# How does the eight-band wurtzite model give the electron its two effective masses?

**Question**

I am modelling electrons in wurtzite InN with a gap of 0.7 eV. My starting point is the eight-band $\mathbf k\cdot\mathbf p$ model with crystal-field parameter $\Delta_1$, spin–orbit parameters $\Delta_2,\Delta_3$ and two momentum matrix elements. I want the conduction-band mass along the $c$ axis, $m_\parallel$, and the mass perpendicular to it, $m_\perp$, in closed form. How do they follow from the Hamiltonian? In particular, what happens to the terms that mix $k_z$ with $k_x,k_y$ and flip the spin? And which mass is larger if the two momentum matrix elements are equal?

**Answer**

With $E_g$ the gap from the $\Gamma_9$ valence level to the conduction edge, define

$$G=E_g+\Delta_1+\Delta_2,\qquad H=E_g+2\Delta_2,\qquad Q=GH-2\Delta_3^2 .$$

The result derived below is

$$\boxed{\;\frac{m_0}{m_\parallel}=1+E_{Pz}\,\frac{H}{Q},\qquad \frac{m_0}{m_\perp}=1+\frac{E_{Px}}{2}\left(\frac1{E_g}+\frac{G}{Q}\right)\;}$$

where $E_{Pz}$ and $E_{Px}$ are the momentum matrix elements expressed as energies. The spin-flip terms cancel in pairs.

## 1. Premises and conventions

The $z$ axis is the $c$ axis, and $m_0$ is the free-electron mass.

1. The basis consists of the zone-centre orbitals $S,X,Y,Z$, each with spin $\uparrow$ or $\downarrow$. The orbitals are real, orthonormal eigenfunctions of the spinless crystal Hamiltonian. Under the point group $C_{6v}$, $S$ and $Z$ are invariant, and $(X,Y)$ transforms like $(x,y)$. All other bands are left out.
2. The energy zero is the $Z$ level without spin–orbit coupling. In the space $X,Y,Z$ the zone-centre Hamiltonian is
$$\mathcal V=\Delta_1L_z^2+\Delta_2L_z\sigma_z+\Delta_3(L_x\sigma_x+L_y\sigma_y). \tag{1}$$
Here $L_a$ are the dimensionless matrices of angular momentum one, $(L_a)_{bc}=-i\varepsilon_{abc}$, and $\sigma_a$ are the Pauli matrices.
3. Spin–orbit coupling between $S$ and the valence orbitals is dropped, as is the $\mathbf k$-dependent spin–orbit term.
4. The conduction edge $E_c$ lies above all valence levels at $\mathbf k=0$.

The $\mathbf k$-dependent part of the Hamiltonian is then

$$\frac{\hbar^2k^2}{2m_0}+\frac{\hbar}{m_0}\,\mathbf k\cdot\mathbf p .$$

## 2. The valence levels at $\mathbf k=0$

Use the eigenstates of $L_z$,

$$|{\pm1}\rangle=\mp\frac{X\pm iY}{\sqrt2},\qquad |0\rangle=Z .$$

With $L_\pm=L_x\pm iL_y$ and $\sigma_\pm=(\sigma_x\pm i\sigma_y)/2$, the last term of (1) becomes

$$L_x\sigma_x+L_y\sigma_y=L_+\sigma_-+L_-\sigma_+ .$$

It raises the orbital index while lowering the spin, or the reverse. Since $L_-|1\rangle=\sqrt2\,|0\rangle$ and $L_+|{-1}\rangle=\sqrt2\,|0\rangle$,

$$\begin{aligned}
\mathcal V|1{\uparrow}\rangle&=(\Delta_1+\Delta_2)|1{\uparrow}\rangle,\\
\mathcal V|1{\downarrow}\rangle&=(\Delta_1-\Delta_2)|1{\downarrow}\rangle+\sqrt2\,\Delta_3|0{\uparrow}\rangle,\\
\mathcal V|0{\uparrow}\rangle&=\sqrt2\,\Delta_3|1{\downarrow}\rangle .
\end{aligned}$$

Reversing the orbital index and the spin together gives the same three equations for $|{-1}{\downarrow}\rangle$, $|{-1}{\uparrow}\rangle$ and $|0{\downarrow}\rangle$.

The states $|1{\uparrow}\rangle$ and $|{-1}{\downarrow}\rangle$ form the $\Gamma_9$ level, at energy $\Delta_1+\Delta_2$. The other four states split into two identical $2\times2$ blocks. Their eigenvalues are the two $\Gamma_7$ levels,

$$E_\pm=\frac{\Delta_1-\Delta_2}{2}\pm\sqrt{\left(\frac{\Delta_1-\Delta_2}{2}\right)^2+2\Delta_3^2}. \tag{2}$$

By the definition of $E_g$, the conduction edge is at

$$E_c=\Delta_1+\Delta_2+E_g=G .$$

So $G$ is the distance from the conduction edge to the unmixed $Z$ level. Likewise, $H=E_c-(\Delta_1-\Delta_2)$ is its distance to the unmixed $|1{\downarrow}\rangle$ level.

## 3. Coupling of the conduction band to the valence band

Symmetry fixes which momentum elements survive:

- The rotation $(x,y)\to(-x,-y)$ removes $\langle S|p_z|X\rangle$, $\langle S|p_z|Y\rangle$, $\langle S|p_x|Z\rangle$ and $\langle S|p_y|Z\rangle$.
- The mirror $x\to-x$ removes $\langle S|p_x|Y\rangle$ and $\langle S|p_y|X\rangle$.
- The threefold rotation makes $\langle S|p_x|X\rangle$ and $\langle S|p_y|Y\rangle$ equal.

Because the orbitals are real and $\mathbf p=-i\hbar\nabla$, the remaining elements are imaginary. Define real $P_1,P_2$ by

$$\frac{\hbar}{m_0}\langle S|p_z|Z\rangle=iP_1,\qquad \frac{\hbar}{m_0}\langle S|p_x|X\rangle=iP_2,$$

and the corresponding energies by

$$E_{Pz}=\frac{2m_0P_1^2}{\hbar^2},\qquad E_{Px}=\frac{2m_0P_2^2}{\hbar^2}. \tag{3}$$

The diagonal element $\langle S|\mathbf p|S\rangle$ is both imaginary, since $S$ is real, and real, since $\mathbf p$ is Hermitian. It is therefore zero, and the conduction band has no term linear in $\mathbf k$ at first order.

For either spin, the couplings of $S$ to $|0\rangle$ and $|{\pm1}\rangle$ are

$$b=iP_1k_z,\qquad a_\pm=\mp\frac{iP_2}{\sqrt2}(k_x\pm ik_y). \tag{4}$$

The momentum operator leaves the spin unchanged. With $k_\perp^2=k_x^2+k_y^2$,

$$|b|^2=P_1^2k_z^2,\qquad |a_+|^2=|a_-|^2=\tfrac12P_2^2k_\perp^2. \tag{5}$$

## 4. Eliminating the valence band

Let $c$ be the two conduction amplitudes and $v$ the six valence amplitudes of an eigenstate with energy $E$. Let $W$ be the $2\times6$ matrix of the couplings (4), and let $\mathcal V(\mathbf k)=\mathcal V+O(k)$ be the valence block. The eigenvalue equations are

$$\left(E-E_c-\frac{\hbar^2k^2}{2m_0}\right)c=Wv,\qquad \bigl(E-\mathcal V(\mathbf k)\bigr)v=W^\dagger c .$$

For the two solutions with $E\to E_c$ as $\mathbf k\to0$, the matrix $E-\mathcal V(\mathbf k)$ is invertible at small $\mathbf k$, because $E_c$ is not a valence level. Solving the second equation for $v$ and inserting it in the first gives

$$\left(E-E_c-\frac{\hbar^2k^2}{2m_0}\right)c=W\bigl(E-\mathcal V(\mathbf k)\bigr)^{-1}W^\dagger c .$$

Each factor $W$ is of first order in $k$, so $E-E_c=O(k^2)$. Replacing the inverse by $(E_c-\mathcal V)^{-1}$ changes it by $O(k)$, and hence changes the right-hand side by $O(k^3)$. To second order, the conduction doublet is therefore governed by

$$\mathcal H_c=E_c+\frac{\hbar^2k^2}{2m_0}+\Sigma,\qquad \Sigma=W(E_c-\mathcal V)^{-1}W^\dagger . \tag{6}$$

Momentum elements within the valence band enter $\mathcal V(\mathbf k)$ at order $k$, so they do not affect the masses.

## 5. Inverting the blocks

On the $\Gamma_9$ states, $E_c-\mathcal V$ equals $E_g$, and its inverse is $1/E_g$. On the ordered pair $(|1{\downarrow}\rangle,|0{\uparrow}\rangle)$, and equally on $(|{-1}{\uparrow}\rangle,|0{\downarrow}\rangle)$, it is

$$M=\begin{pmatrix}H&-\sqrt2\,\Delta_3\\-\sqrt2\,\Delta_3&G\end{pmatrix},\qquad
M^{-1}=\frac1Q\begin{pmatrix}G&\sqrt2\,\Delta_3\\ \sqrt2\,\Delta_3&H\end{pmatrix}. \tag{7}$$

The determinant is $Q=(E_c-E_+)(E_c-E_-)$. By premise 4, $M$ is positive definite, so $G$, $H$ and $Q$ are all positive.

The inverse exchanges the diagonal entries. The $Z$ state, whose unmixed distance is $G$, receives the weight $H/Q$. The $|{\pm1}\rangle$ state in the block, whose unmixed distance is $H$, receives $G/Q$.

## 6. The spin-conserving terms

The state $S{\uparrow}$ couples to $|1{\uparrow}\rangle$ in $\Gamma_9$, to $|{-1}{\uparrow}\rangle$ in one mixed block and to $|0{\uparrow}\rangle$ in the other. Therefore

$$\Sigma_{\uparrow\uparrow}=\frac{|a_+|^2}{E_g}+|a_-|^2\frac GQ+|b|^2\frac HQ .$$

For $S{\downarrow}$, the roles of $a_+$ and $a_-$ are exchanged. Since their moduli are equal by (5),

$$\Sigma_{\uparrow\uparrow}=\Sigma_{\downarrow\downarrow}=P_1^2k_z^2\,\frac HQ+\frac{P_2^2k_\perp^2}{2}\left(\frac1{E_g}+\frac GQ\right). \tag{8}$$

## 7. The spin-flip terms cancel

The off-diagonal entries of $M^{-1}$ open two paths from $S{\downarrow}$ to $S{\uparrow}$. One runs through $|1{\downarrow}\rangle$ and $|0{\uparrow}\rangle$, the other through $|0{\downarrow}\rangle$ and $|{-1}{\uparrow}\rangle$. Their sum is

$$\Sigma_{\uparrow\downarrow}=\frac{\sqrt2\,\Delta_3}{Q}\left(b\,a_+^*+a_-b^*\right).$$

From (4),

$$b\,a_+^*=-\frac{P_1P_2}{\sqrt2}k_z(k_x-ik_y),\qquad
a_-b^*=+\frac{P_1P_2}{\sqrt2}k_z(k_x-ik_y).$$

The paths cancel, so $\Sigma_{\uparrow\downarrow}=0$ for every direction of $\mathbf k$. The matrix $\Sigma$ is a multiple of the unit matrix, and the conduction band stays doubly degenerate through second order.

## 8. Reading off the masses

The masses are defined by the expansion

$$E=E_c+\frac{\hbar^2k_z^2}{2m_\parallel}+\frac{\hbar^2k_\perp^2}{2m_\perp}+O(k^3).$$

Equation (3) gives $P_1^2=\hbar^2E_{Pz}/2m_0$ and $P_2^2=\hbar^2E_{Px}/2m_0$. Inserting these in (8), adding the free-electron term and dividing the coefficients of $k_z^2$ and $k_\perp^2$ by $\hbar^2/2m_0$ yields the boxed formulas.

## 9. Two limits and the sign of the anisotropy

**No spin–orbit coupling.** For $\Delta_2=\Delta_3=0$, one has $H=E_g$, $G=E_g+\Delta_1$ and $Q=E_gG$. Then

$$\frac{m_0}{m_\parallel}=1+\frac{E_{Pz}}{E_g+\Delta_1},\qquad \frac{m_0}{m_\perp}=1+\frac{E_{Px}}{E_g}.$$

Motion along $c$ draws on the $Z$ level at distance $E_g+\Delta_1$, and motion across it draws on the $X,Y$ levels at distance $E_g$.

**Cubic parameters.** For $\Delta_1=0$, $\Delta_2=\Delta_3=\Delta/3$ and $E_{Pz}=E_{Px}=E_P$, one finds $Q=E_g(E_g+\Delta)$. Both formulas reduce to

$$\frac{m_0}{m}=1+\frac{E_P}{3}\left(\frac2{E_g}+\frac1{E_g+\Delta}\right).$$

**Equal momentum elements in wurtzite.** With $E_{Pz}=E_{Px}=E_P$, subtracting the two boxed formulas and expanding $Q$ in the numerator gives

$$\frac{m_0}{m_\parallel}-\frac{m_0}{m_\perp}=-\frac{E_P}{E_gQ}\Bigl[E_g\Delta_1+\Delta_2(\Delta_1+\Delta_2)-\Delta_3^2\Bigr]. \tag{9}$$

The last two terms in the bracket are tied to the level order. The characteristic polynomial of the $\Gamma_7$ block, evaluated at the $\Gamma_9$ energy, is

$$(\Delta_1+\Delta_2-E_+)(\Delta_1+\Delta_2-E_-)=2\bigl[\Delta_2(\Delta_1+\Delta_2)-\Delta_3^2\bigr].$$

If $\Gamma_9$ is the highest valence level, this is not negative. With $\Delta_1>0$ as well, the bracket in (9) is positive, and $m_\parallel>m_\perp$.

## 10. Numerical illustration: a model of InN

Take the gap $E_g=$ 0.7 eV from the question. The other parameters are assumed: $\Delta_1=$ 40 meV, $\Delta_2=$ 2 meV, $\Delta_3=$ 2 meV and $E_{Pz}=E_{Px}=$ 9 eV. The masses below are therefore those of the model.

Equation (2) puts the upper $\Gamma_7$ level at 38.2 meV, below the $\Gamma_9$ level at 42 meV. Thus $E_g$ is the smallest gap at $\mathbf k=0$ in this model. The intermediate quantities are:

| Quantity | Value |
|---|---|
| $G$ | 0.742 eV |
| $H$ | 0.704 eV |
| $Q$ | 0.5224 eV² |
| $H/Q$ | 1.348 eV⁻¹ |
| $\tfrac12(1/E_g+G/Q)$ | 1.425 eV⁻¹ |

To check the boxed formulas, diagonalise the full $8\times8$ matrix at a small wave vector, with momentum elements inside the valence band set to zero. Choose $\hbar^2k^2/2m_0=\kappa^2\times1$ eV with $\kappa=$ 0.001. The quantity to compare is $(E-E_c)/(\hbar^2k^2/2m_0)$, which tends to $m_0/m$ along each axis. At equal $k_x$ and $k_z$ with $k_y=0$, it tends to the mean of the two inverse mass ratios.

| Direction of $\mathbf k$ | Formula | Diagonalisation |
|---|---|---|
| along $c$ | 13.130 | 13.129 |
| perpendicular to $c$ | 13.821 | 13.820 |
| $k_x=k_z$, $k_y=0$ | 13.475 | 13.475 |

The masses are

- $m_\parallel=$ 0.0762 $m_0$,
- $m_\perp=$ 0.0724 $m_0$,

with the ratio $m_\parallel/m_\perp=$ 1.053. The mass along $c$ is the larger one, as (9) requires.

The two masses coincide at $\Delta_1=0$ and separate as the crystal-field parameter grows: $m_\parallel$ rises, while $m_\perp$ hardly changes. The curves show the boxed formulas as functions of $\Delta_1$, with $E_g=$ 0.7 eV, $\Delta_2=$ 2 meV, $\Delta_3=$ 2 meV and $E_{Pz}=E_{Px}=$ 9 eV held fixed. The vertical line marks the value of $\Delta_1$ assumed above.

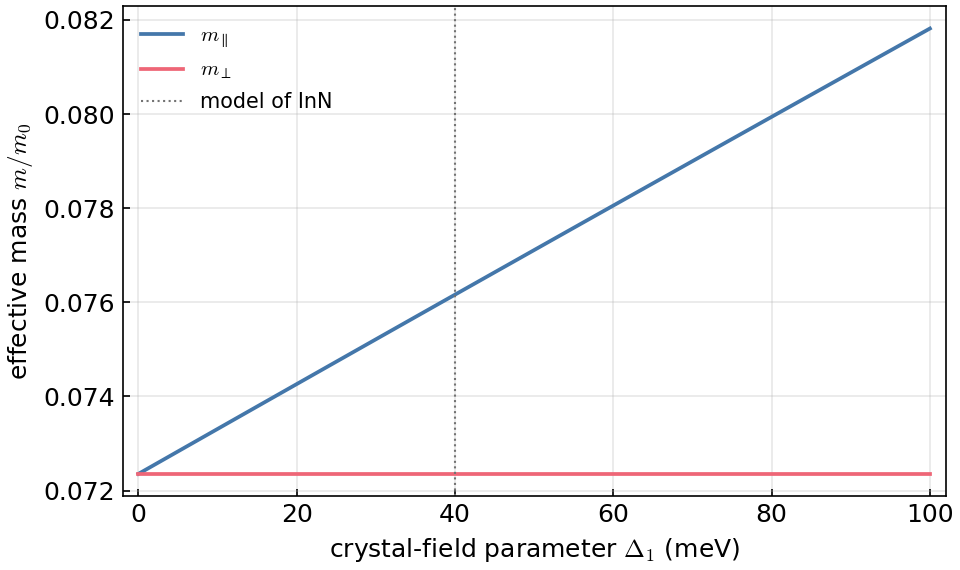

Since the momentum elements are equal here, this anisotropy comes from the valence-level splittings. Setting the two boxed expressions equal shows what would remove it:

$$\frac{E_{Pz}}{E_{Px}}=\frac{Q/E_g+G}{2H}.$$

For the assumed splittings this ratio is 1.057. A larger ratio makes $m_\parallel$ the smaller mass.